# Harmonic-mean law for the steady recession of a damascene array

A pad that presses on metal lines and on the dielectric between them shares its load between the two. This sharing fixes a common recession rate, derived below together with the approach to it and the resulting dishing and erosion.

## 1. Conventions and premises

**Geometry.** The array consists of parallel lines of pitch $\lambda$, with $x$ running across them. In each period the metal (index $m$) covers a width $D\lambda$ and the dielectric (index $o$) a width $(1-D)\lambda$, with $0<D<1$. Overburden and barrier have been cleared from the top surface at $t=0$, and the sidewall liner is given zero width. The sidewalls are vertical and no line is polished through, so $D$ is constant.

**Depths.** The wafer is rigid. Its surface lies at a depth $u(x,t)$ below a plane fixed in the wafer, so removal increases $u$. The averages of $u$ over the metal and over the dielectric are $u_m$ and $u_o$. The dishing is

$$d=u_m-u_o .$$

Thus $d>0$ means recessed metal and $d<0$ protruding metal. A dot is a time derivative, and $\Delta$ denotes the change since $t=0$.

**Pressures.** The local pressure $p(x,t)\ge 0$ is the downward force of the pad per unit projected area, averaged over the passage of pad asperities. Its averages over the metal and over the dielectric are $p_m$ and $p_o$. The nominal pressure is $p_0>0$.

**Premises.**

- **P1, Preston removal.** On material $i$ the surface recedes at $\partial u/\partial t=K_i\,pV$, where $V$ is the sliding speed. The coefficient $K_i>0$ is independent of pressure, position, line width and time, and has the same value on a blanket film as in the array.
- **P2, common sliding speed.** $V$ is constant and is the same on both materials and in the blanket polish.
- **P3, nominal load.** The average of $p$ over one period equals $p_0$.

**Steady state.** The array recedes steadily if its profile moves down without changing shape: $\partial u/\partial t=R$, with one constant $R$ for all $x$.

## 2. Derivation of the law

**Step 1: eliminate the Preston coefficients.** A blanket film carries the uniform pressure $p_0$. By P1 and P2 the blanket rates are

$$R_m=K_m p_0V,\qquad R_o=K_o p_0V .$$

Substituting $K_iV=R_i/p_0$ in P1 gives the local law

$$\frac{\partial u}{\partial t}=R_i\,\frac{p(x,t)}{p_0}. \tag{1}$$

Equation (1) is linear in $p$, so it can be averaged over each material separately:

$$\dot u_m=R_m\frac{p_m}{p_0},\qquad \dot u_o=R_o\frac{p_o}{p_0}. \tag{2}$$

**Step 2: balance the load.** Per unit line length, the force on one period is $D\lambda p_m+(1-D)\lambda p_o$. By P3 it equals $\lambda p_0$, so

$$D\,p_m+(1-D)\,p_o=p_0 . \tag{3}$$

**Step 3: impose steadiness.** Put $\partial u/\partial t=R$ in (1). The pressure is then uniform on each material, with the values

$$p_m=p_0\frac{R}{R_m},\qquad p_o=p_0\frac{R}{R_o}. \tag{4}$$

**Step 4: combine.** Insert (4) in (3):

$$D\,p_0\frac{R}{R_m}+(1-D)\,p_0\frac{R}{R_o}=p_0 .$$

The right side is positive, so $R>0$. Division by $p_0R$ gives

$$\boxed{\;\frac1R=\frac{D}{R_m}+\frac{1-D}{R_o}\;} \tag{5}$$

The steady rate is the harmonic mean of the blanket rates, weighted by area fraction. The reciprocals appear because the pressures add by area in (3), while by (4) the pressure needed for a given rate is proportional to $1/R_i$.

No relation between pad deformation and pressure was used. For given blanket rates $R_m$ and $R_o$, any pad that reaches a steady state under P1–P3 therefore gives the same $R$, whatever its stiffness and whatever the pitch. From here on, $R$ denotes the value (5).

## 3. Consequences

**Load partition.** Define the cross-weighted rate

$$S=(1-D)R_m+D\,R_o .$$

Bringing (5) to a common denominator and using (4),

$$R=\frac{R_mR_o}{S},\qquad \frac{p_m}{p_0}=\frac{R_o}{S},\qquad \frac{p_o}{p_0}=\frac{R_m}{S}. \tag{6}$$

Both pressures are positive, so the pad touches both materials in the steady state. Their ratio is $p_m/p_o=R_o/R_m$: the material with the lower blanket rate carries the higher pressure.

**Dependence on metal fraction.** Differentiating (5) gives

$$\frac{\partial R}{\partial D}=R^2\left(\frac1{R_o}-\frac1{R_m}\right).$$

The sign is independent of $D$. Hence $R$ runs monotonically from $R_o$ at $D\to0$ to $R_m$ at $D\to1$.

**Bounds.** Both terms on the right of (5) are positive, so

$$R<\frac{R_o}{1-D},\qquad R<\frac{R_m}{D}.$$

The first bound is approached as $R_m\to\infty$ at fixed $R_o$, when the dielectric carries the whole load. The second is approached as $R_o\to\infty$ at fixed $R_m$, when the metal does.

**Comparison with uniform pressure.** If $p=p_0$ everywhere, (2) gives an area-averaged rate equal to the arithmetic mean $R_A=DR_m+(1-D)R_o$. Expanding the product,

$$R_AS=\left[D^2+(1-D)^2\right]R_mR_o+D(1-D)\left(R_m^2+R_o^2\right).$$

Subtract $RS=R_mR_o$ and use $D^2+(1-D)^2-1=-2D(1-D)$:

$$R_A-R=\frac{D(1-D)\,(R_m-R_o)^2}{S}\ge0 . \tag{7}$$

For unequal blanket rates, the shift of load onto the slower material lowers the mean removal rate.

Compared with the straight line of the arithmetic mean $R_A$, the steady rate $R$ of (5) lies lower at every metal fraction $0<D<1$, whichever material is the slower. The figure shows both against $D$ for assumed blanket rates $R_o$ = 1.0 nm/s and either $R_m$ = 0.5 nm/s (slower metal) or $R_m$ = 2.0 nm/s (faster metal). The two means meet only at the ends, at $R_o$ and $R_m$, and the gap between them is given by (7).

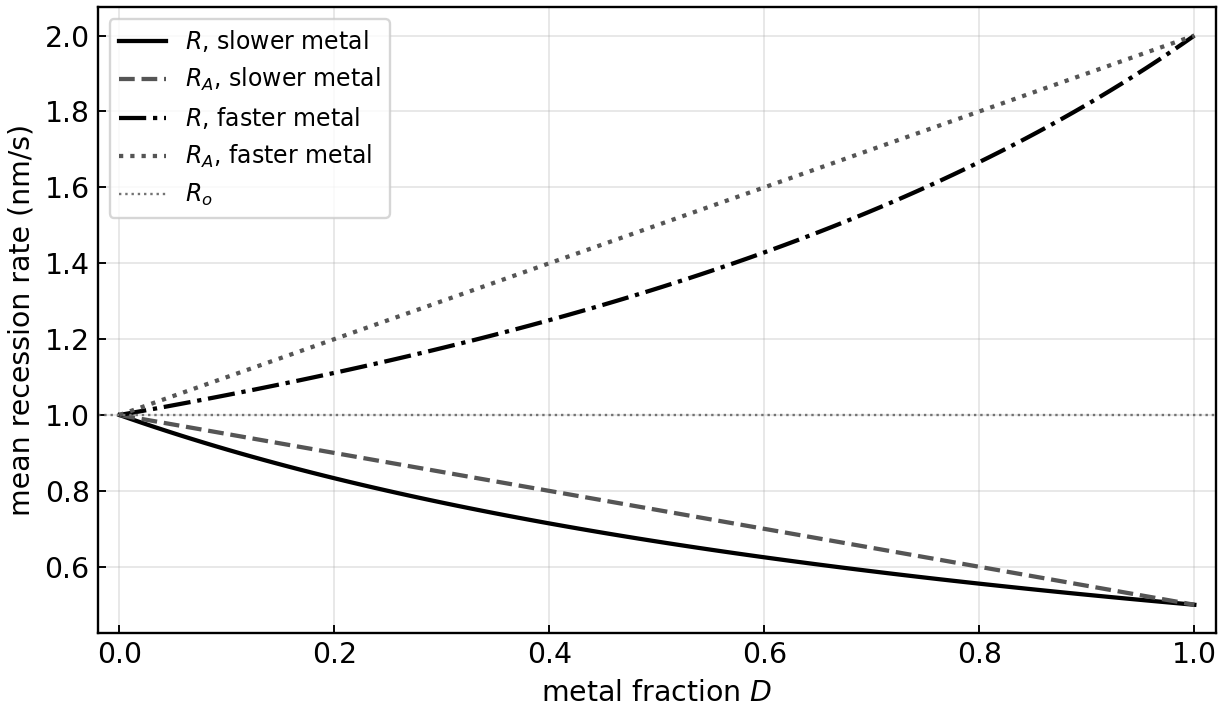

## 4. A sum rule for the transient

Equations (2) and (3) hold without steadiness. Solve (2) for the two pressures and insert them in (3):

$$\frac{D}{R_m}\,\dot u_m+\frac{1-D}{R_o}\,\dot u_o=1 .$$

Integration from $0$ to $t$ gives

$$\frac{D}{R_m}\,\Delta u_m+\frac{1-D}{R_o}\,\Delta u_o=t . \tag{8}$$

By the definition of dishing, $\Delta u_m=\Delta u_o+\Delta d$. With this and (5), equation (8) becomes $\Delta u_o/R+D\,\Delta d/R_m=t$. Solve for $\Delta u_o$, then add $\Delta d$ and use $1-DR/R_m=(1-D)R/R_o$:

$$\Delta u_o=Rt-\frac{DR}{R_m}\,\Delta d,\qquad \Delta u_m=Rt+\frac{(1-D)R}{R_o}\,\Delta d . \tag{9}$$

Each removed thickness is $Rt$ plus an offset proportional to the change in dishing. If the dishing stays bounded, the time-averaged rates $\Delta u_o/t$ and $\Delta u_m/t$ both tend to $R$, again for any pad that obeys P1–P3 with the given blanket rates.

## 5. Existence and stability of the steady state

To find $d(t)$, a pad law is needed. Add one premise.

- **P4, spring pad.** The pad is a bed of independent linear springs on a flat backing, with stiffness $k$ per unit area (pressure per unit compression). It touches the whole surface.

**Step 1: pressure from the profile.** The spring at $x$ is compressed by $c(t)-u(x,t)$, where $c$ is set by the position of the backing. Thus $p=k(c-u)$. P3 fixes $c=\bar u+p_0/k$, where $\bar u=Du_m+(1-D)u_o$ is the mean depth. With the length $\ell=p_0/k$,

$$\frac{p}{p_0}=1-\frac{u-\bar u}{\ell}. \tag{10}$$

Since $u_m-\bar u=(1-D)d$ and $u_o-\bar u=-Dd$, the averages are

$$\frac{p_m}{p_0}=1-(1-D)\frac d\ell,\qquad \frac{p_o}{p_0}=1+D\frac d\ell . \tag{11}$$

**Step 2: shape within one material.** Let $v=u-u_i$ be the departure from the mean depth of material $i$. Subtracting (2) from (1) and using (10),

$$\frac{\partial v}{\partial t}=-\frac{R_i}{\ell}\,v .$$

Such departures decay with time constant $\ell/R_i$, and a flat top stays flat. Take both tops flat from now on, so that $d$ describes the whole profile.

**Step 3: equation for the dishing.** Insert (11) in (2) and subtract:

$$\dot d=R_m\left[1-(1-D)\frac d\ell\right]-R_o\left[1+D\frac d\ell\right]=(R_m-R_o)-\frac S\ell\,d .$$

This linear equation, with $d(0)=d_0$, has the solution

$$d(t)=d_\infty+(d_0-d_\infty)\,e^{-t/\tau}, \tag{12}$$

$$d_\infty=\ell\,\frac{R_m-R_o}{S},\qquad \tau=\frac{\ell}{S}. \tag{13}$$

Because $S>0$, the dishing relaxes to $d_\infty$. The metal ends up recessed if $R_m>R_o$ and protruding if $R_m<R_o$.

**Step 4: recover the law.** Put $d=d_\infty$ in (11):

$$\frac{p_m}{p_0}=\frac{S-(1-D)(R_m-R_o)}{S}=\frac{R_o}{S},\qquad \frac{p_o}{p_0}=\frac{S+D(R_m-R_o)}{S}=\frac{R_m}{S}.$$

These are the pressures (6), so both materials recede at $R$. At given blanket rates, the stiffness sets $d_\infty$ and $\tau$, each proportional to $1/k$, and drops out of the rate.

**Step 5: check contact.** By (11), both pressures are positive when

$$-\frac{\ell}{D}<d<\frac{\ell}{1-D}. \tag{14}$$

Step 4 shows that $d_\infty$ lies in this interval, and by (12) $d$ moves monotonically from $d_0$ to $d_\infty$. If $d_0$ satisfies (14), the contact required by P4 therefore persists.

**Passage through flatness.** If $d_0$ and $d_\infty$ have opposite signs, (12) vanishes at

$$t_*=\tau\ln\!\left(1-\frac{d_0}{d_\infty}\right). \tag{15}$$

At that instant the pressure is uniform and each material recedes at its own blanket rate, so the flat profile does not persist.

## 6. Erosion and the load premise

Let the array be surrounded by a wide dielectric field that carries the pressure $p_0$. The depth $u_f$ of the field then grows at $R_o$. Define the erosion as $E=u_o-u_f$, positive when the dielectric of the array lies below the field. From (9),

$$\Delta E=(R-R_o)\,t-\frac{DR}{R_m}\,\Delta d,\qquad R-R_o=\frac{D\,R_o\,(R_m-R_o)}{S}. \tag{16}$$

Under P1–P3, steady dishing thus goes with an erosion that changes linearly in time. Apply P4 within the array only, and let the backing follow the step between array and field, so that each keeps the mean pressure $p_0$. Equations (2) and (11) then give $\dot E=R_oD\,d/\ell$, so the erosion grows while the metal is recessed and falls while it protrudes.

Now replace P3 by a mean array pressure $P$. The right side of (3) becomes $P$, and Steps 3 and 4 of Section 2 give the common rate

$$R_P=\frac{P}{p_0}\,R . \tag{17}$$

For instance, let a recessed array shed load to the field according to $P=p_0-\kappa E$, with a constant stiffness $\kappa>0$. A state in which both $d$ and $E$ are constant requires $R_P=R_o$. By (17) and (5), its erosion is

$$E_\infty=\frac{p_0}{\kappa}\left(1-\frac{R_o}{R}\right)=\frac{p_0}{\kappa}\,D\left(1-\frac{R_o}{R_m}\right).$$

In that state the array keeps pace with the field, and the harmonic mean fixes its pressure, $P=p_0R_o/R$. Equation (5) gives the recession rate itself under P3, which is the case $\kappa=0$.

## 7. Numerical illustration: copper in porous SiCOH with a barrier slurry

Take a model array obeying P1–P4, with copper fraction $D$ = 0.6, polished at $p_0$ = 10 kPa for 120 s after the barrier has cleared. As for (16), P4 applies within the array only, and the array and the surrounding field each keep the mean pressure $p_0$. The following are assumed parameters, so the results belong to the model:

- blanket copper rate $R_m$ = 0.5 nm/s;
- blanket rate of the porous SiCOH $R_o$ = 1.0 nm/s;
- pad stiffness $k$ = 0.25 kPa/nm;
- initial dishing $d_0$ = 20 nm.

**Steady rate.** Equation (5) gives $R$ = 0.625 nm/s. The arithmetic mean is $R_A$ = 0.700 nm/s, higher by 12 %.

**Relaxation.** Here $S$ = 0.800 nm/s and $\ell$ = 40 nm. The contact interval (14) runs from −66.7 nm to 100 nm and contains $d_0$. By (13), $\tau$ = 50 s and $d_\infty$ = −25 nm, so the copper protrudes in the steady state. By (15), the array passes through flatness at $t_*$ = 29.4 s.

Equations (12), (11) and (2) give the course of the polish:

| Time | $d$ (nm) | $p_m$ (kPa) | $p_o$ (kPa) | $\dot u_m$ (nm/s) | $\dot u_o$ (nm/s) |
|---|---|---|---|---|---|
| 0 | 20 | 8 | 13 | 0.400 | 1.30 |
| $t_*$ | 0 | 10 | 10 | 0.5 | 1.0 |
| 120 s | −20.9 | 12.1 | 6.86 | 0.605 | 0.686 |
| steady state | −25 | 12.5 | 6.25 | 0.625 | 0.625 |

**Removed thicknesses.** After 120 s, $Rt$ = 75 nm. With the offsets in (9), the copper has lost 64.8 nm and the SiCOH between the lines 106 nm. The field has lost 120 nm, so by (16) the erosion has changed by −14.3 nm. As the steady state is approached, copper and SiCOH in the array recede together at 0.625 nm/s, and the array rises relative to the field at 0.375 nm/s.